# The wind force on surface adatoms from the resistance of a film

Electrons that scatter from an adatom hand momentum to it. The mean rate of this transfer is the wind force, and the same scattering adds to the resistance of the film. The six problems below connect the two and apply the connection to a model of Cu adatoms on a thin Cu film.

**Premises and conventions**

- The film fills $0<z<t$. It holds degenerate free electrons of charge $-e$ (with $e>0$), mass $m$ and density $n$. The Fermi wave number is $k_F=(3\pi^2n)^{1/3}$ and the Fermi speed is $v_F=\hbar k_F/m$.
- The electrons obey the Boltzmann equation, taken to first order in a uniform, steady field $E$ along $x$.
- Scattering inside the film relaxes the distribution with one time $\tau$, the same for all positions and directions. The mean free path is $\ell=v_F\tau$.
- Both clean faces reflect electrons specularly.
- Adatoms, $N_s$ per unit area, sit on the upper face $z=t$ in a layer that is on average uniform and isotropic in the plane. They leave $n$, $t$ and $\tau$ unchanged, and they receive all the in-plane momentum that the electrons lose at that face.
- $J$ is the current density along $x$, averaged over the thickness, and the film resistivity is $\rho=E/J$.
- $F$ is the $x$ component of the wind force, averaged over the adatoms. The direct force of the field on an adatom's charge is not part of $F$.

## Problem 1. Current and momentum flux

Write the distribution as $f_0+\delta f$, with $\delta f=-f_0'\,mv_x\,u(z,\mu)$. Here $f_0'$ is the energy derivative of the Fermi function and $\mu=v_z/v_F$. The function $u$ is the drift velocity of the electrons at height $z$ with direction cosine $\mu$. Find the equation for $u$, the local current density $j$, and the flux $\Pi$ of $x$ momentum along $+z$. Then find the resistivity of the clean film.

**Solution.** The linearised Boltzmann equation is

$$v_z\,\frac{\partial\,\delta f}{\partial z}-eEv_xf_0'=-\frac{\delta f}{\tau}.$$

Inserting $\delta f$ and dividing by $-f_0'\,mv_x/\tau$ gives

$$\ell\mu\,\frac{\partial u}{\partial z}+u=u_0,\qquad u_0=-\frac{eE\tau}{m}.\tag{1}$$

A sum over states weighted by $-f_0'$ equals the density of states at the Fermi level, $3n/(mv_F^2)$, times an average over the Fermi sphere. The average of $v_x^2$ over the azimuth is $v_F^2(1-\mu^2)/2$, and the polar average is $\tfrac12\int_{-1}^1d\mu$. Summing $-ev_x\,\delta f$ and $mv_xv_z\,\delta f$ over the states therefore gives

$$j(z)=-\frac34\,ne\int_{-1}^{1}(1-\mu^2)\,u\,d\mu,\qquad \Pi(z)=\frac34\,nmv_F\int_{-1}^{1}\mu(1-\mu^2)\,u\,d\mu.\tag{2}$$

Specular reflection requires $u(\mu)=u(-\mu)$ at a face. In the clean film the constant $u=u_0$ satisfies this condition and Eq. (1). Since $\int_{-1}^1(1-\mu^2)\,d\mu=4/3$, the current density is $-neu_0$, and the clean resistivity is

$$\rho_0=\frac{m}{ne^2\tau}=\frac{\hbar k_F}{ne^2\ell}.\tag{3}$$

## Problem 2. The momentum balance

The adatoms raise the resistivity to $\rho=\rho_0+\Delta\rho$. Find their mean wind force without specifying how they scatter.

**Solution.** Multiply Eq. (1) by $\frac34(1-\mu^2)\,mn/\tau$ and integrate over $\mu$. By Eqs. (2) and (3), the first term becomes $d\Pi/dz$, the second becomes $-ne\rho_0j$, and the right side becomes $-neE$. Hence

$$\frac{d\Pi}{dz}=-neE+ne\rho_0\,j(z).$$

The first term on the right is the momentum that the field supplies per unit volume and time. The second is the friction from scattering inside the film. This friction is linear in $j$, so its integral over the thickness is fixed by $J$, whatever the shape of the current profile:

$$\Pi(t)-\Pi(0)=-net\,(E-\rho_0J)=-neJt\,\Delta\rho.\tag{4}$$

At the specular lower face $u$ is even in $\mu$, so $\Pi(0)=0$. At the upper face the momentum flux goes to the adatoms, so $\Pi(t)=N_sF$. The mean force per adatom is

$$F=-neJt\,\frac{\Delta\rho}{N_s}.\tag{5}$$

Holding the current fixed takes an extra field $J\Delta\rho$. That field acts on $nt$ electrons per unit area, and the adatoms receive the whole of the extra momentum.

## Problem 3. Dilute limit, direction and effective charge

Express the force through the slope $d\rho/dN_s$, find its direction, and find the effective wind charge number $Z_w$ defined by $F=Z_weE$.

**Solution.** As $N_s\to0$, the ratio $\Delta\rho/N_s$ tends to the initial slope of the resistivity. The force on a dilute adatom is therefore

$$\boxed{F_0=-neJt\left.\frac{d\rho}{dN_s}\right|_{N_s=0}}\tag{6}$$

The mean force keeps this value over any range of coverage, starting from zero, in which $\Delta\rho$ is proportional to $N_s$.

At a general coverage, multiply Eq. (5) by $N_s$ and differentiate at fixed $J$:

$$F_{\mathrm{marg}}\equiv\frac{d(N_sF)}{dN_s}=-neJt\,\frac{d\rho}{dN_s}.\tag{7}$$

The local slope thus gives the marginal force, which is the change in the total force per added adatom. It differs from the mean force by $N_s\,dF/dN_s$.

The mean electron drift velocity is $v_d=-J/(ne)$, so Eq. (5) can be written $F=n^2e^2t\,(\Delta\rho/N_s)\,v_d$. Adatoms that raise the resistivity are pushed **along the electron drift**, against the conventional current and towards the anode.

Dividing Eq. (5) by $eE=e\rho J$ gives

$$Z_w=-\frac{nt}{N_s}\,\frac{\Delta\rho}{\rho}.\tag{8}$$

Its size is the number of conduction electrons per adatom times the fraction of the resistivity that the adatoms cause.

## Problem 4. Resistivity for a definite scattering law

Give each adatom an effective area $\Sigma$, independent of the angle of incidence. A fraction $q=N_s\Sigma\le1$ of the electrons reaching the upper face is re-emitted diffusely, with $u=0$, and the rest is reflected specularly. Find $\rho$ and $d\rho/dN_s$.

**Solution.** From here on let $\mu$ denote $|v_z|/v_F$, and put $\kappa=t/\ell$. Follow an electron that leaves the upper face, reflects from the lower face and returns. Its path length is $s=(t-z)/\mu$ on the way down and $s=(t+z)/\mu$ on the way up, and the round trip has length $2t/\mu$. Along this path Eq. (1) reads $\ell\,du/ds+u=u_0$, so

$$u=u_0\left(1-Ae^{-s/\ell}\right).$$

With $w=e^{-2\kappa/\mu}$, the drift is $u_0(1-A)$ on departure and $u_0(1-Aw)$ on return. The boundary condition $1-A=(1-q)(1-Aw)$ gives

$$A=\frac{q}{1-(1-q)w},\qquad g\equiv1-Aw=\frac{1-w}{1-(1-q)w}.$$

Averaging over the thickness and over both directions is the same as averaging along the path. Because $A(1-w)=qg$, this average is $u_0[1-qg\mu/(2\kappa)]$. Define

$$S_k=\int_0^1\mu(1-\mu^2)\,g^k\,d\mu,\qquad k=1,2.$$

The thickness average of the current in Eq. (2) then gives

$$\frac{\rho_0}{\rho}=1-\frac{3qS_1}{4\kappa}.\tag{9}$$

Since $g>0$, these adatoms raise the resistivity. Differentiating with the help of $d(qg)/dq=g^2$ gives

$$\frac{d\rho}{dN_s}=\frac{3\Sigma S_2}{4\kappa}\,\frac{\rho^2}{\rho_0}.\tag{10}$$

At $q=0$ we have $g=1$ and $S_1=S_2=1/4$, so the initial slope is $3\rho_0\ell\Sigma/(16t)$.

## Problem 5. The force from the collisions themselves

For the scattering law of Problem 4, calculate the momentum delivered to the upper face directly. Compare it with Eq. (5) and find the dilute force.

**Solution.** Electrons arrive with drift $u_0g$ and leave with drift $(1-q)u_0g$. The two groups enter the momentum flux of Eq. (2) with opposite signs, so the difference $qu_0g$ remains. Using $mv_Fu_0=-eE\ell$,

$$\Pi(t)=\frac34\,nmv_Fu_0\,qS_1=-\frac34\,neE\ell\,qS_1.$$

The resistance route starts from Eq. (5) with $J\Delta\rho=E(1-\rho_0/\rho)$ and uses Eq. (9):

$$N_sF=-neEt\,\frac{3qS_1}{4\kappa}=-\frac34\,neE\ell\,qS_1.$$

The two routes agree for every $q$ and $\kappa$. Inserting the initial slope into Eq. (6) and using Eq. (3) gives

$$F_0=-\frac{3}{16}\,\hbar k_F\,\Sigma\,\frac{J}{e}.\tag{11}$$

The dilute force is $3/16$ of the Fermi momentum times the net number of electrons per second that the current carries through an area $\Sigma$. At fixed $J$ it depends on neither $t$ nor $\ell$. The factor $t$ in Eq. (6) cancels the $1/t$ in the slope of the resistivity.

## Problem 6. Cu adatoms on a 20 nm Cu film

Represent the Cu film by the model above, with an assumed electron density of 8.5 × 10²⁸ m⁻³ and an assumed mean free path of 40 nm. The results rest on these parameters and belong to the model. The film is 20 nm thick and carries 10⁶ A/cm² along $+x$ at 300 K. In a made-up reading, depositing 0.2 Cu adatoms per nm² raises its resistance by 0.5% at constant temperature.

(a) Find the mean wind force and $Z_w$.

(b) Find $\Sigma$ and the dilute force. Compare the mean and marginal forces at this coverage and at 5 adatoms per nm².

(c) At the coverage of the reading, find the bias that the wind force gives to hops along the current axis, for an assumed hop length $a$ of 0.25 nm.

**Solution.**

(a) The Fermi wave number is 13.6 nm⁻¹, and Eq. (3) gives a clean resistivity of 1.64 × 10⁻⁸ Ω m. The dimensions of the film are fixed, so the relative rise in resistance equals $\Delta\rho/\rho_0$. Hence $\Delta\rho$ is 8.22 × 10⁻¹¹ Ω m, and Eqs. (5) and (8) give

- a mean wind force $F$ of **−1.12 × 10⁻¹⁵ N**,
- an effective wind charge number $Z_w$ of **−42.3**.

The drift velocity is −0.734 m/s. Force and drift are both negative, so the adatoms are pushed along the electron flow. This part uses no scattering law for the adatoms.

(b) Here $\kappa$ is 0.500. Solving Eq. (9) numerically for the given rise yields a diffuse fraction $q$ of 0.0133, so $\Sigma=q/N_s$ is 0.0665 nm². Equation (11) then gives a dilute force $F_0$ of −1.12 × 10⁻¹⁵ N. With $\Sigma$ held fixed, Eqs. (9) and (10) supply the resistivity and its slope for use in Eqs. (5) and (7):

| $N_s$ (nm⁻²) | $\Delta\rho/\rho_0$ (%) | $F/F_0$ | $F_{\mathrm{marg}}/F_0$ |
|---|---|---|---|
| limit of zero | 0 | 1 | 1 |
| 0.2 | 0.5 | 1.002 | 1.005 |
| 5 | 13.3 | 1.063 | 1.132 |

At the coverage of the reading, the slope formula (6) reproduces the mean force to better than 1%. At the higher coverage, the force taken from the local slope exceeds the mean force in size by 6.5%, and the mean force follows from Eq. (5).

The coverage $N_s$ runs in the figure from the dilute limit to about 15 nm⁻², where the upper face becomes fully diffuse, with $J$ fixed, $\kappa$ held at 0.500 and $\Sigma$ at 0.0665 nm². The ratios $F/F_0$ and $F_{\mathrm{marg}}/F_0$ both start at 1 and rise, the marginal one faster, because $\Delta\rho$ grows more than in proportion to $N_s$. The slope of the resistivity therefore gives the mean force at low coverage, as in the reading, but increasingly overestimates its size as adatoms are added.

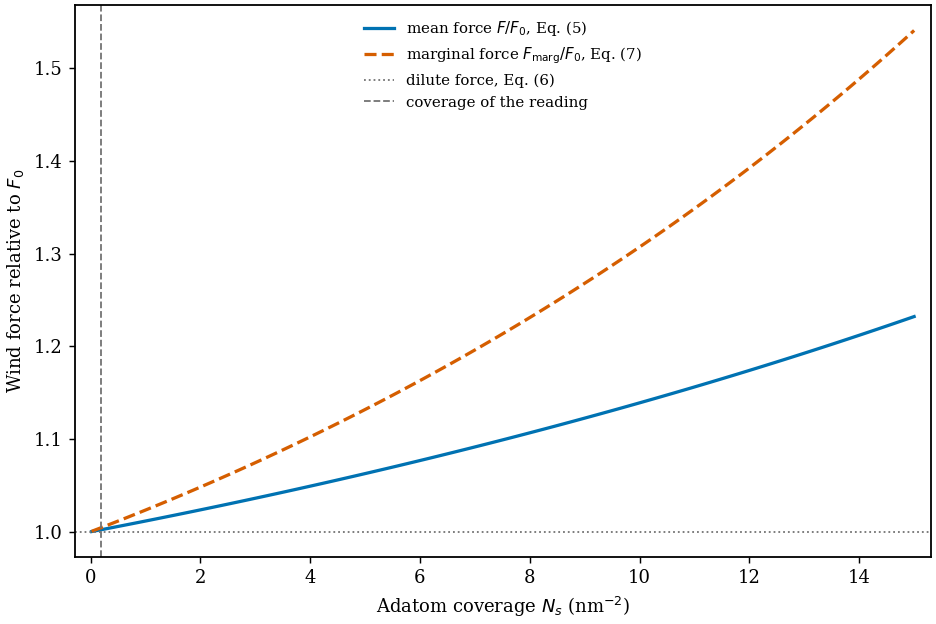

(c) Over one hop along the electron drift, the wind force does the work $W=|F|a$, which is 1.75 × 10⁻⁶ eV. By detailed balance, it makes the rate of such hops larger than the rate of the reverse hops by the factor $\exp(W/k_BT)$, where $k_B$ is the Boltzmann constant and $T$ the temperature. At 300 K, the wind force on the model's Cu adatoms thus favours hops towards the anode by a relative excess of 6.76 × 10⁻⁵.